\section*{Vitrification ceiling on epoxy crosslinking conversion}

\subsection*{Statement}

Consider an exposed film of a chemically amplified epoxy resist in which photogenerated acid catalyses crosslinking during a bake. The conversion $p$, with $0\le p\le 1$, is the fraction of the epoxy groups that have reacted. The glass transition temperature of the film is taken to be a function $T_g(p)$ of the conversion, with the value $T_0$ for the unreacted resin and $T_1>T_0$ for the fully reacted network. The film is called liquid when its temperature is above $T_g$, whether or not it has gelled, and glassy otherwise. Temperatures in formulas are absolute; a ratio of temperature differences has the same value on the Celsius scale.

The film is uniform and is held at a constant bake temperature $T$. The reaction is irreversible, proceeds while $T_g<T$ and acid is present, and stops when $T_g$ reaches $T$. That event is called vitrification. The glass transition temperature obeys the DiBenedetto law
\begin{equation}
\frac{T_g(p)-T_0}{T_1-T_0}=g(p),\qquad g(p)=\frac{bp}{1-(1-b)p},
\label{eq:law}
\end{equation}
with a constant $b>0$.

\textbf{Result.} For $T_0<T<T_1$ the conversion has the ceiling
\begin{equation}
p^*=\frac{y}{b+(1-b)y},\qquad y=\frac{T-T_0}{T_1-T_0}.
\label{eq:ceiling}
\end{equation}
A film that starts below $p^*$ does not pass it, however long the bake lasts. A film that starts at or above $p^*$ is glassy at $T$ and keeps its conversion.

\textbf{Consequences.} Write $D=b+(1-b)y$ for the denominator. It equals $y+b(1-y)$ and is therefore positive for $0<y<1$. Subtracting \eqref{eq:ceiling} from one gives the fraction of epoxy groups left at the ceiling, and division gives the ratio of reacted to unreacted groups:
\begin{equation}
1-p^*=\frac{b(1-y)}{D},\qquad
\frac{p^*}{1-p^*}=\frac{T-T_0}{b\,(T_1-T)}.
\label{eq:odds}
\end{equation}
Thus $0<p^*<1$, with $p^*\to0$ as $T\to T_0$ and $p^*\to1$ as $T\to T_1$. Differentiation and subtraction give
\begin{equation}
\frac{dp^*}{dT}=\frac{b}{(T_1-T_0)D^2},\qquad
p^*-y=\frac{(1-b)\,y(1-y)}{D}.
\label{eq:slope}
\end{equation}
The ceiling rises strictly with the bake temperature. It lies above the straight line $p^*=y$ for $b<1$, on it for $b=1$, and below it for $b>1$.

\subsection*{Model film with a hard bake}

Take a model film of the SU-8 type that receives a post-exposure bake at 95~$^\circ$C and a later hard bake at 150~$^\circ$C. Its assumed parameters are $T_0$ = 50~$^\circ$C, $T_1$ = 230~$^\circ$C and $b$ = 0.4, the same in both bakes. All numerical results below belong to this model. Absolute temperatures are obtained by adding 273.15 to the Celsius values. Equations \eqref{eq:ceiling} and \eqref{eq:odds} give the following values, with a hotter bake included for comparison.

\begin{center}
\begin{tabular}{lcccc}
\hline
Bake & $T$ ($^\circ$C) & $y$ & $p^*$ & $1-p^*$ \\
\hline
Post-exposure bake & 95 & 0.250 & 0.455 & 0.545 \\
Hard bake & 150 & 0.556 & 0.758 & 0.242 \\
Hotter bake & 200 & 0.833 & 0.926 & 0.074 \\
\hline
\end{tabular}
\end{center}

A film at the ceiling of the post-exposure bake has its glass transition at 95~$^\circ$C. At 150~$^\circ$C it is liquid again, and its conversion can rise by a further 0.303 before it vitrifies a second time. At that point 24.2 percent of the epoxy groups remain unreacted. By \eqref{eq:slope}, the ceiling at the hard-bake temperature changes by 0.413 percentage points per kelvin. By \eqref{eq:law}, a ceiling of 0.9 requires a bake at 191~$^\circ$C.

Compared with the straight line $p^*=y$ of a film with $b=1$, the ceiling of the model film ($b$ = 0.4) is higher at every bake temperature between $T_0$ and $T_1$, and that of a film with the reciprocal value $b$ = 2.5 is lower. The plot shows \eqref{eq:ceiling} against $T$ for these three films, all with $T_0$ = 50~$^\circ$C and $T_1$ = 230~$^\circ$C. The curve of the model film passes through 0.455 at the post-exposure bake and 0.758 at the hard bake, and it flattens as $T$ rises, so each further kelvin adds less to the ceiling.

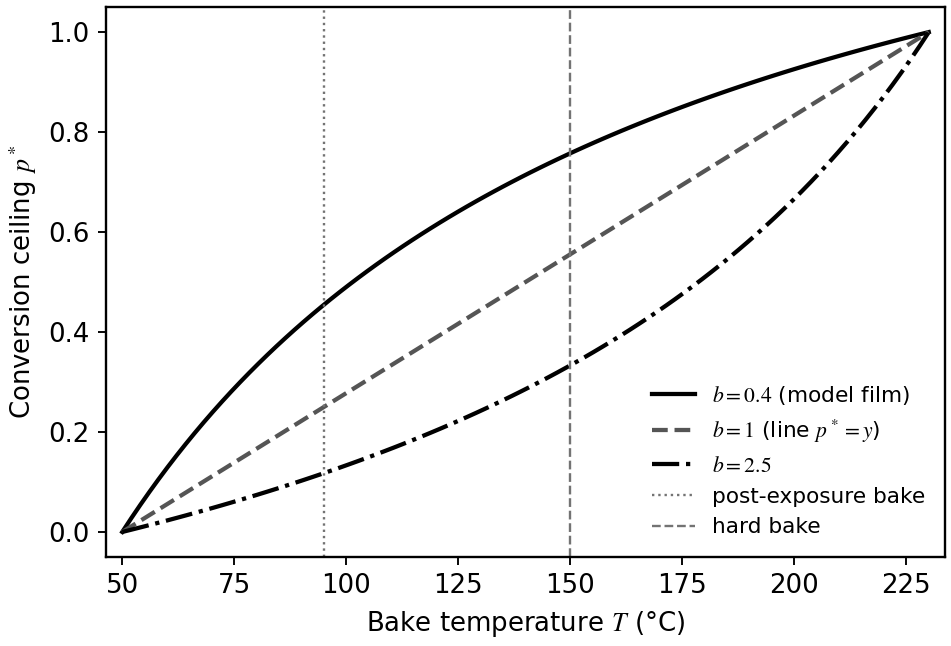

\subsection*{First derivation: end point of the rate equation}

This route takes \eqref{eq:law} as given and finds the ceiling as the state at which the reaction comes to rest.

\textbf{Rate equation.} Let $h(t)\ge0$ be the concentration of active acid divided by its value at the start of the bake, a continuous function of the time $t$. Assume
\begin{equation}
\frac{dp}{dt}=h(t)\,R(p),\qquad p(0)=p_i .
\label{eq:rate}
\end{equation}
At the fixed bake temperature, the rate function $R$ is taken to be Lipschitz continuous on $0\le p\le1$, positive where $T_g(p)<T$, and zero where $T_g(p)\ge T$. Its form is otherwise free. Introduce the acid-weighted time
\begin{equation}
\tau(t)=\int_0^t h(t')\,dt' .
\label{eq:tau}
\end{equation}
By the chain rule, the solution of \eqref{eq:rate} is $p(\tau(t))$, where $p(\tau)$ solves the autonomous equation $dp/d\tau=R(p)$ with the same initial value.

\textbf{Step 1: the glass transition rises with conversion.} The denominator of $g$ can be written as $(1-p)+bp$, which is positive on $0\le p\le1$. The quotient rule gives
\begin{equation}
g'(p)=\frac{b\,[1-(1-b)p]+b(1-b)p}{[1-(1-b)p]^2}
=\frac{b}{[1-(1-b)p]^2}>0 .
\label{eq:mono}
\end{equation}
Since $g(0)=0$ and $g(1)=1$, the continuous function $g$ takes each value between zero and one once. For $T_0<T<T_1$ there is consequently a single conversion at which $T_g=T$.

\textbf{Step 2: the rate vanishes from that conversion onward.} The distance of the film from vitrification is $T-T_g=(T_1-T_0)[y-g(p)]$. Bringing the bracket over a common denominator gives
\begin{equation}
y-g(p)=\frac{y-(1-b)yp-bp}{1-(1-b)p}
=\frac{y-Dp}{1-(1-b)p}.
\label{eq:gap}
\end{equation}
The denominator is positive, so $T-T_g$ has the sign of $y-Dp$. This numerator decreases linearly with $p$ and vanishes at
\begin{equation}
p^*=\frac{y}{D}=\frac{y}{b+(1-b)y}.
\label{eq:zero}
\end{equation}
It follows that $R(p)>0$ for $p<p^*$ and $R(p)=0$ for $p\ge p^*$. In particular, a film with $p_i\ge p^*$ keeps its conversion.

\textbf{Step 3: the conversion cannot pass this point.} Because $R(p^*)=0$, the constant function $p=p^*$ solves the autonomous equation. For a Lipschitz continuous $R$ the Picard--Lindel\"of theorem makes the solution through each point unique, so two distinct solutions cannot meet at finite $\tau$. A solution with $p_i<p^*$ therefore obeys
\begin{equation}
p_i\le p(\tau)<p^*
\label{eq:bound}
\end{equation}
for all finite $\tau\ge0$. Hence $p^*$ is an upper bound on the conversion.

\textbf{Step 4: no smaller bound holds.} The solution increases with $\tau$ and is bounded, so it has a limit $p_\infty\le p^*$ as $\tau\to\infty$. Suppose that $p_\infty<p^*$. On the closed interval from $p_i$ to $p_\infty$ the function $R$ is continuous and positive, so it has a minimum $m>0$ there. Then $p(\tau)\ge p_i+m\tau$, which exceeds $p_\infty$ for large enough $\tau$. This contradiction shows that
\begin{equation}
\lim_{\tau\to\infty}p(\tau)=p^*=\frac{y}{b+(1-b)y},
\label{eq:limit}
\end{equation}
which proves \eqref{eq:ceiling}. The film tends to the ceiling if the integral \eqref{eq:tau} diverges at long times. If the integral converges, \eqref{eq:bound} shows that the final conversion lies below the ceiling.

\textbf{Successive bakes.} The final conversion of one bake is the initial conversion of the next, and by \eqref{eq:slope} the hottest bake has the highest ceiling. Applying Steps 2 and 3 to each bake in turn shows that an initially unreacted film stays below the ceiling of its hottest bake, provided that all bake temperatures lie between $T_0$ and $T_1$. A cooler post-exposure bake changes the starting point of the hard bake and leaves its ceiling unchanged.

\textbf{An explicit solution.} One rate function that meets the premises is
\begin{equation}
R(p)=k\,(1-p)\,\frac{T-T_g(p)}{T-T_0}
=k\,\frac{(1-p)(p^*-p)}{p^*\,[1-(1-b)p]}
\label{eq:model}
\end{equation}
for $p<p^*$, with $R=0$ beyond and a rate constant $k>0$. The second form follows from \eqref{eq:gap} and $y=Dp^*$. Using $1-(1-b)p^*=b/D$ and \eqref{eq:odds}, its reciprocal splits into partial fractions:
\begin{equation}
\frac{k}{R(p)}=\frac{1}{1-y}\left[\frac{p^*}{p^*-p}-\frac{y}{1-p}\right].
\label{eq:partial}
\end{equation}
Integration from $p_i$ to $p$ gives
\begin{equation}
k\tau=\frac{1}{1-y}\left[p^*\ln\frac{p^*-p_i}{p^*-p}-y\ln\frac{1-p_i}{1-p}\right].
\label{eq:time}
\end{equation}
As $p\to p^*$ the first logarithm diverges and the second stays finite. The remaining gap $p^*-p$ thus decays asymptotically as $\exp(-\tau/\tau_r)$, with $\tau_r=p^*/[(1-y)k]$. The rate constant sets this time scale and does not enter the ceiling.

For the model film, assume $k$ = 0.02~s$^{-1}$ at the hard-bake temperature, and let the film enter the hard bake at the ceiling of the post-exposure bake, $p_i$ = 0.455. Then $\tau_r$ = 85.2~s. With no loss of acid, $h=1$ and $\tau=t$, and \eqref{eq:time} shows that a fraction 0.99 of the gap between $p_i$ and $p^*$ is closed in 343~s. If instead the acid decays as $h=\exp(-t/t_a)$, the acid-weighted time tends to $t_a$. For an assumed lifetime $t_a$ = 100~s, equation \eqref{eq:time} gives a final conversion of 0.697, below the ceiling of 0.758. The glass transition then ends at 136~$^\circ$C, so this film runs out of acid while it is still liquid.

\subsection*{Second derivation: entropy balance at the bake temperature}

This route uses neither \eqref{eq:law} nor a rate equation. It locates vitrification by comparing the entropies of the liquid and the glass at the fixed temperature $T$, and it expresses $b$ through heat capacities.

\textbf{Entropy model.} Assign to the film two entropies per unit mass at constant pressure: $s^L(p,T)$ for the liquid and $s^G(p,T)$ for the glass. Both branches are taken to extend over the whole interval from $T_0$ to $T_1$. The entropy is continuous at the glass transition, so $T_g(p)$ is the temperature at which the two branches meet.

Treat a film of conversion $p$ as a mixture of unreacted resin, labelled $j=0$, and fully reacted network, labelled $j=1$, with mass fractions $1-p$ and $p$:
\begin{equation}
s^{X}(p,T)=(1-p)\,s_0^{X}(T)+p\,s_1^{X}(T)+s_{\mathrm{mix}}(p),\qquad X=L,G .
\label{eq:mix}
\end{equation}
The mixing term is assumed to be the same in the liquid and in the glass. For each component, the specific heat of the liquid is assumed to exceed that of the glass by an amount inversely proportional to the temperature,
\begin{equation}
\Delta c_j(T)=c_j\,\frac{T_j}{T},
\label{eq:cp}
\end{equation}
where $c_j>0$ is the step in specific heat at that component's own glass transition temperature $T_j$.

\textbf{Step 1: the excess entropy is linear in the conversion.} Define the excess entropy $\sigma=s^L-s^G$, and likewise $\sigma_j=s_j^L-s_j^G$ for each component. The mixing term cancels when the two branches of \eqref{eq:mix} are subtracted:
\begin{equation}
\sigma(p,T)=(1-p)\,\sigma_0(T)+p\,\sigma_1(T).
\label{eq:sigma}
\end{equation}

\textbf{Step 2: the excess entropies of the components.} At constant pressure the temperature derivative of the specific entropy is the specific heat divided by the temperature, so $d\sigma_j/dT=\Delta c_j/T$. Continuity of the entropy at the glass transition gives $\sigma_j(T_j)=0$. Integrating from there with \eqref{eq:cp},
\begin{equation}
\sigma_j(T)=\int_{T_j}^{T}\frac{c_jT_j}{T'^2}\,dT'
=c_jT_j\left(\frac{1}{T_j}-\frac{1}{T}\right)
=c_j\,\frac{T-T_j}{T}.
\label{eq:sigmaj}
\end{equation}
For $T_0<T<T_1$ this gives $\sigma_0>0$ and $\sigma_1<0$. The negative value belongs to the liquid branch of the network, continued below its own glass transition.

\textbf{Step 3: the sign of the excess entropy identifies the state.} From \eqref{eq:sigma} and \eqref{eq:sigmaj},
\begin{equation}
\left(\frac{\partial\sigma}{\partial T}\right)_p
=\frac{(1-p)\,c_0T_0+p\,c_1T_1}{T^2}>0 .
\label{eq:dsigma}
\end{equation}
At fixed conversion, $\sigma$ therefore increases with temperature and has a single zero, which is $T_g(p)$. The film is liquid where $\sigma>0$ and glassy where $\sigma\le0$. The rule that the reaction stops when $T_g$ reaches $T$ becomes the rule that it stops when $\sigma(p,T)$ falls to zero.

\textbf{Step 4: the reaction uses up the excess entropy.} At the bake temperature the unreacted film has the excess entropy $\sigma_0$. By \eqref{eq:sigma}, each increment $dp$ of conversion lowers it by $(\sigma_0-\sigma_1)\,dp$, and the coefficient is positive and independent of $p$. The excess entropy is exhausted at
\begin{equation}
p^*=\frac{\sigma_0}{\sigma_0-\sigma_1}
=\frac{c_0\,(T-T_0)}{c_0\,(T-T_0)+c_1\,(T_1-T)},
\label{eq:lever}
\end{equation}
where the common factor $1/T$ has cancelled. Every larger conversion has $\sigma<0$. A conversion that grows continuously from below could reach such a value solely by reaction in the glassy state, which the stopping rule excludes. Hence $p^*$ is the ceiling.

\textbf{Step 5: reduced variables.} Substitute $T-T_0=y\,(T_1-T_0)$ and $T_1-T=(1-y)(T_1-T_0)$, divide numerator and denominator by $c_0(T_1-T_0)$, and define
\begin{equation}
b=\frac{c_1}{c_0}.
\label{eq:b}
\end{equation}
Equation \eqref{eq:lever} becomes
\begin{equation}
p^*=\frac{y}{y+b(1-y)}=\frac{y}{b+(1-b)y},
\label{eq:second}
\end{equation}
which is \eqref{eq:ceiling}.

\textbf{Identity of the two parameters.} It remains to show that the ratio \eqref{eq:b} is the constant of \eqref{eq:law}. Setting $\sigma(p,T_g)=0$ at fixed $p$ gives $(1-p)c_0(T_g-T_0)=p\,c_1(T_1-T_g)$, whence
\begin{equation}
T_g=\frac{(1-p)\,c_0T_0+p\,c_1T_1}{(1-p)\,c_0+p\,c_1},\qquad
\frac{T_g-T_0}{T_1-T_0}=\frac{p\,c_1}{(1-p)\,c_0+p\,c_1}.
\label{eq:tg}
\end{equation}
Dividing the numerator and denominator of the last fraction by $c_0$ reproduces \eqref{eq:law} with $b=c_1/c_0$.

For the model film, assume $c_0$ = 500~J/(kg\,K), so that $c_1=bc_0$ = 200~J/(kg\,K). At the hard-bake temperature of 423.15~K, equation \eqref{eq:sigmaj} gives $\sigma_0$ = 118~J/(kg\,K) and $\sigma_1$ = −37.8~J/(kg\,K). A film arriving at the ceiling of the post-exposure bake has $\sigma$ = 47.3~J/(kg\,K) once it is hot. Further reaction brings this to zero at the conversion 0.758 given by \eqref{eq:lever}, in agreement with the table.

\subsection*{What each route assumes}

\textbf{Premises common to both.} The film is uniform and isothermal, with $T_0<T<T_1$. A single variable, the conversion, fixes its glass transition, so $T_0$, $T_1$ and $b$ stay constant during and between bakes. The reaction is irreversible and stops at $T_g=T$. In both routes $T_g$ runs monotonically from $T_0$ to $T_1$, which also settles the temperatures outside the stated interval. For $T\le T_0$ the film is glassy from the start and does not react. For $T\ge T_1$ it is liquid at every $p<1$, and vitrification sets no limit below full conversion.

The stopping rule enters through the temperature at which $T_g$ is matched. If it is replaced by the rule that the reaction stops at $T_g=T+\delta$, both derivations go through with $T+\delta$ in place of $T$, provided that $T_0<T+\delta<T_1$. For an assumed offset $\delta$ = 20~K, the hard-bake ceiling of the model film moves from 0.758 to 0.833.

\textbf{The kinetic route.} It assumes the DiBenedetto law, with $b$ a free positive constant, and needs no statement about entropy or specific heat. It also assumes the rate equation \eqref{eq:rate}, in which the acid concentration multiplies a Lipschitz continuous function of the conversion. The law \eqref{eq:law} fixes the position of the ceiling, while the sign and continuity of $R$ establish that it is a bound and a limit. The particular function \eqref{eq:model} is needed for the times and for the final conversion after acid loss, and plays no part in the proof of \eqref{eq:limit}. Convergence to the ceiling requires the further premise that the integral \eqref{eq:tau} diverges.

\textbf{The entropy route.} It assumes the additive form \eqref{eq:mix} with a mixing term common to liquid and glass, continuity of the entropy at the glass transition, the continuation of both branches over the interval from $T_0$ to $T_1$, and the specific heat law \eqref{eq:cp}. From these it obtains the ceiling, the DiBenedetto law and the meaning of $b$. It contains no time variable, so it gives the bound without determining whether or when a particular bake approaches it.

The first equality in \eqref{eq:lever} follows from additivity and the signs of $\sigma_0$ and $\sigma_1$; the form \eqref{eq:ceiling} rests in addition on \eqref{eq:cp}. To separate the two premises, keep additivity and take constant differences $\Delta c_j=c_j$ instead. The integration in Step 2 then gives $\sigma_j=c_j\ln(T/T_j)$, and the ceiling $\tilde p$ obeys
\begin{equation}
\frac{\tilde p}{1-\tilde p}=\frac{\ln(T/T_0)}{b\,\ln(T_1/T)}.
\label{eq:log}
\end{equation}
For $z>1$ one has $1-1/z<\ln z<z-1$, so $\ln(T/T_0)>(T-T_0)/T$ and $\ln(T_1/T)<(T_1-T)/T$. Comparison with \eqref{eq:odds} shows that $\tilde p>p^*$ throughout $T_0<T<T_1$ for the same $T_0$, $T_1$ and $c_1/c_0$. For the model film at 150~$^\circ$C, constant specific heat differences give a ceiling of 0.796, whereas the law \eqref{eq:cp}, and with it the DiBenedetto law, gives 0.758.